# Shape instability radius of a sphere growing in its melt

A solid sphere grows in a pure, undercooled melt. Let $\Delta T$ be the undercooling far from the sphere, $T_m$ the melting temperature of a flat interface, $L$ the latent heat per unit volume, $g$ the interfacial energy per unit area, and $K_s$, $K_l$ the thermal conductivities of solid and liquid. The derivation below shows that the sphere first becomes unstable to a change of shape at the radius

$$R_2=\left(7+4\,\frac{K_s}{K_l}\right)r^*,\qquad r^*=\frac{2gT_m}{L\,\Delta T},$$

and that the unstable shape is the harmonic with $l=2$.

## Premises and conventions

1. **Quasi-static heat flow.** At each instant the temperature obeys Laplace's equation, $\nabla^2T=0$, in both phases. The melt is unbounded and at rest, and its temperature tends to $T_\infty=T_m-\Delta T$ far away.
2. **Constant properties.** Both phases have the same density and the same heat capacity per unit volume. $L$, $K_s$ and $K_l$ are constants.
3. **Isotropic local equilibrium.** $g$ depends neither on orientation nor on temperature nor on curvature. The interface is at its equilibrium temperature, so attachment of atoms needs no additional undercooling.
4. **Small perturbation.** The deviation from a sphere is kept to first order in its amplitude.

The unit normal $\mathbf n$ points from solid to liquid. The curvature $\kappa=\nabla\cdot\mathbf n$ is the sum of the two principal curvatures, so a sphere of radius $R$ has $\kappa=2/R$. A dot denotes a time derivative.

"Unstable" means here that the absolute amplitude $\delta$ of a shape perturbation grows, $\dot\delta/\delta>0$. The ratio $\delta/R$ obeys a different condition, which is derived after the main result.

## Step 1: the two interface conditions

**Equilibrium temperature.** Let an interface element of area $dA$ advance by $dn$. A volume $dA\,dn$ solidifies. With equal heat capacities, the entropy of melting per unit volume is the constant $L/T_m$, so the bulk free energy changes by $-L(T_m-T)/T_m$ per unit volume. The interface area changes by $\kappa\,dA\,dn$, which costs $g\kappa\,dA\,dn$. In equilibrium the sum vanishes:

$$-\frac{L(T_m-T)}{T_m}+g\kappa=0
\quad\Longrightarrow\quad
T=T_m-\frac{gT_m}{L}\kappa=T_m-\frac{r^*\Delta T}{2}\,\kappa. \tag{1}$$

The last form uses the definition of $r^*$.

**Heat balance.** An interface that advances at normal speed $v_n$ releases the heat $Lv_n$ per unit area and time. Conduction carries it into the liquid at the rate $-K_l\,\mathbf n\cdot\nabla T_l$ and into the solid at the rate $+K_s\,\mathbf n\cdot\nabla T_s$. Hence

$$Lv_n=K_s\,\mathbf n\cdot\nabla T_s-K_l\,\mathbf n\cdot\nabla T_l. \tag{2}$$

## Step 2: the unperturbed sphere

For a sphere, equation (1) gives the interface temperature $T_R=T_m-r^*\Delta T/R$. The solution of Laplace's equation that is finite at the centre and equals $T_R$ on the surface is the constant $T_R$. No heat flows in the solid.

In the liquid, the spherically symmetric solution with the required limits is

$$T_l^{(0)}=T_\infty+(T_R-T_\infty)\frac{R}{r},\qquad
T_R-T_\infty=\Delta T\left(1-\frac{r^*}{R}\right).$$

Define the positive quantity

$$G=\frac{T_R-T_\infty}{R}=\frac{\Delta T}{R}\left(1-\frac{r^*}{R}\right),\qquad R>r^*.$$

The first and second radial derivatives at the surface are then

$$\left.\frac{dT_l^{(0)}}{dr}\right|_R=-G,\qquad
\left.\frac{d^2T_l^{(0)}}{dr^2}\right|_R=\frac{2G}{R}. \tag{3}$$

Equation (2) gives the growth speed

$$\dot R=\frac{K_lG}{L}=\frac{K_l\Delta T}{LR}\left(1-\frac{r^*}{R}\right). \tag{4}$$

Thus $r^*$ is the radius at which the sphere neither grows nor melts. A growing sphere has $R>r^*$.

## Step 3: curvature of the perturbed sphere

Let the surface be

$$r=R(t)+\delta(t)\,Y(\theta,\varphi),$$

where $Y$ is a real spherical harmonic of degree $l$. On functions of angle alone, $\nabla^2Y=-l(l+1)Y/r^2$.

The surface is the zero level of $F=r-R-\delta Y$. Its gradient is $\nabla F=\hat{\mathbf r}-\delta\nabla Y$. Since $\nabla Y$ is perpendicular to $\hat{\mathbf r}$, the length $|\nabla F|$ differs from 1 in second order. To first order, therefore, $\mathbf n=\hat{\mathbf r}-\delta\nabla Y$ and

$$\kappa=\nabla\cdot\mathbf n=\frac{2}{r}+\frac{l(l+1)\,\delta Y}{r^2}.$$

Evaluation at $r=R+\delta Y$ turns $2/r$ into $2/R-2\delta Y/R^2$. Because $l(l+1)-2=(l-1)(l+2)$,

$$\kappa=\frac2R+\frac{(l-1)(l+2)}{R^2}\,\delta Y. \tag{5}$$

For $l\ge2$ an outward bulge has a larger curvature than the sphere. By equation (1) its equilibrium temperature is lower.

## Step 4: temperature fields of the perturbed sphere

The separated solutions of Laplace's equation with angular factor $Y$ are $r^lY$ and $r^{-(l+1)}Y$. The first is finite at the centre, and the second vanishes far away. The fields are therefore

$$T_s=T_R+B\left(\frac rR\right)^lY,\qquad
T_l=T_l^{(0)}+A\left(\frac Rr\right)^{l+1}Y,$$

where $A$ and $B$ are of first order in $\delta$. Both fields must equal the equilibrium temperature at $r=R+\delta Y$.

**Solid side.** The unperturbed field is constant, so moving the evaluation point adds no first-order term. Equations (1) and (5) give

$$B=-\frac{r^*\Delta T}{2}\,\frac{(l-1)(l+2)}{R^2}\,\delta. \tag{6}$$

**Liquid side.** The unperturbed field changes by $-G\delta Y$ when the evaluation point moves from $R$ to $R+\delta Y$. Hence $-G\delta+A=B$, or

$$A=G\delta+B. \tag{7}$$

The two parts of $A$ have opposite signs for $l\ge2$. The part $G\delta$ comes from the bulge reaching into colder melt, and the part $B$ from the lowered equilibrium temperature of the bulge.

## Step 5: growth rate of the perturbation

The normal speed is $v_n=-(\partial F/\partial t)/|\nabla F|$, which to first order is $\dot R+\dot\delta Y$. In the normal derivatives, the tangential part of $\mathbf n$ is of first order. It multiplies a tangential temperature gradient that is also of first order. Their product is of second order, so $\mathbf n\cdot\nabla T$ may be replaced by $\partial T/\partial r$.

At $r=R+\delta Y$, with equation (3),

$$\frac{\partial T_s}{\partial r}=\frac{lB}{R}\,Y,\qquad
\frac{\partial T_l}{\partial r}=-G+\frac{2G\delta}{R}\,Y-\frac{(l+1)A}{R}\,Y.$$

Insert these in equation (2). The terms without $Y$ reproduce equation (4). The coefficients of $Y$ give

$$L\dot\delta=\frac{K_s\,lB}{R}-\frac{2K_lG\delta}{R}+\frac{(l+1)K_lA}{R}.$$

Replace $A$ by equation (7) and collect terms:

$$L\dot\delta=\frac{(l-1)K_lG}{R}\,\delta+\frac{lK_s+(l+1)K_l}{R}\,B.$$

Now insert $B$ from equation (6) and $G$ from Step 2. With the conductivity ratio $k=K_s/K_l$,

$$\frac{\dot\delta}{\delta}=\frac{(l-1)K_l\Delta T}{LR^2}
\left[1-\frac{r^*}{R}-\frac{r^*}{2R}(l+2)(l+1+lk)\right]. \tag{8}$$

The terms with $r^*/R$ combine into one:

$$\boxed{\;\frac{\dot\delta}{\delta}=\frac{(l-1)K_l\Delta T}{LR^2}\left(1-\frac{R_l}{R}\right),\qquad
R_l=r^*\left[1+\frac{(l+2)(l+1+lk)}{2}\right]\;} \tag{9}$$

## Step 6: which harmonic becomes unstable first

The case $l=0$ changes the size of the sphere and leaves it a sphere. The case $l=1$ displaces the sphere to first order without changing its shape, and equation (9) gives it zero growth rate. Shape changes therefore begin at $l=2$.

For $l\ge2$ the prefactor in equation (9) is positive. A harmonic decays while $R<R_l$ and grows once $R>R_l$. Successive thresholds differ by

$$\frac{R_{l+1}-R_l}{r^*}=(l+2)+\left(l+\frac32\right)k>0,$$

so the lowest threshold belongs to $l=2$:

$$R_2=r^*\left[1+\frac{4(3+2k)}{2}\right]=(7+4k)\,r^*.$$

The first-order equations are linear. A general small perturbation is a sum of harmonics, each of which evolves by its own equation (9). For $r^*<R<R_2$ all shape harmonics decay. When the radius passes $R_2$, the harmonics with $l=2$ are the first to grow. This proves the result.

The three contributions to $7+4k$ have separate origins in equation (8):

- The term 1 comes from the capillary reduction of the sphere's own growth speed.
- The term 6 comes from heat flow in the liquid caused by the uneven interface temperature.
- The term $4k$ comes from heat flow in the solid. Bulges are colder than hollows, so the solid conducts heat towards the bulges and slows their advance. A larger $K_s$ thus raises the threshold.

## Step 7: amplitude during growth

The radius increases while the perturbation evolves. Dividing equation (9) for $l=2$ by $\dot R/R$ from equation (4) eliminates time:

$$\frac{d\ln\delta}{d\ln R}=\frac{R-R_2}{R-r^*}. \tag{10}$$

Let $x=R/r^*$ and $q=R_2/r^*=7+4k$. Then

$$\frac{d\ln\delta}{dx}=\frac{x-q}{x(x-1)}=\frac qx-\frac{q-1}{x-1}
\quad\Longrightarrow\quad
\delta\propto\frac{x^q}{(x-1)^{q-1}}. \tag{11}$$

The amplitude falls until $x=q$, has its minimum there, and rises afterwards. The instability radius is thus the radius of smallest absolute amplitude.

Since $R_2>r^*$, the right side of equation (10) is less than 1 for every $R>r^*$. The ratio $\delta/R$ of the $l=2$ perturbation therefore decreases throughout growth, even beyond $R_2$. The threshold $R_2$ marks growth of the absolute amplitude, in line with the convention stated at the start.

## Numerical illustration: a semiconductor nucleus

Consider a model elemental semiconductor whose melt is undercooled by 50 K. The following material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 1200 K |
| Latent heat $L$ | 2.5 × 10⁹ J/m³ |
| Interfacial energy $g$ | 0.2 J/m² |
| Solid conductivity $K_s$ | 15 W/(m K) |
| Liquid conductivity $K_l$ | 40 W/(m K) |

The radius of zero growth speed is

$r^*=2gT_m/(L\,\Delta T)=$ 3.84 nm.

The conductivity ratio is $k=$ 0.375, so the factor $7+4k$ equals 8.50. The sphere becomes unstable to the $l=2$ harmonic at

$R_2=(7+4k)\,r^*=$ **32.6 nm**.

Equation (9) gives the thresholds of the next harmonics:

| $l$ | $R_l/r^*$ | $R_l$ (nm) |
|---|---|---|
| 2 | 8.50 | 32.6 |
| 3 | 13.8 | 53.0 |
| 4 | 20.5 | 78.7 |

By equation (11), growth from $R_2$ to $2R_2$ multiplies the absolute amplitude of the $l=2$ perturbation by 1.23. The ratio $\delta/R$ is multiplied by 0.616 over the same interval. These values belong to the model with the assumed parameters.

The plot below shows $d\ln\delta/d\ln R$, which is equation (9) divided by $\dot R/R$ from equation (4), for the three lowest shape harmonics at an undercooling of 50 K and a conductivity ratio $k=$ 0.375. Each harmonic decays where its curve lies below zero and grows where it lies above. The $l=2$ curve crosses zero first, at $R_2=$ 32.6 nm, while the other two harmonics still decay.

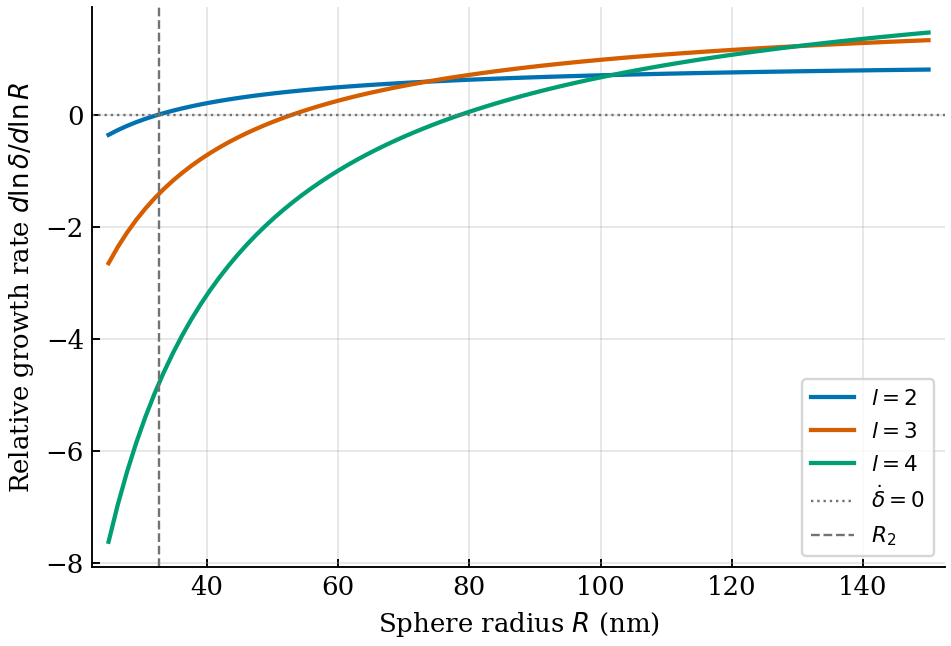

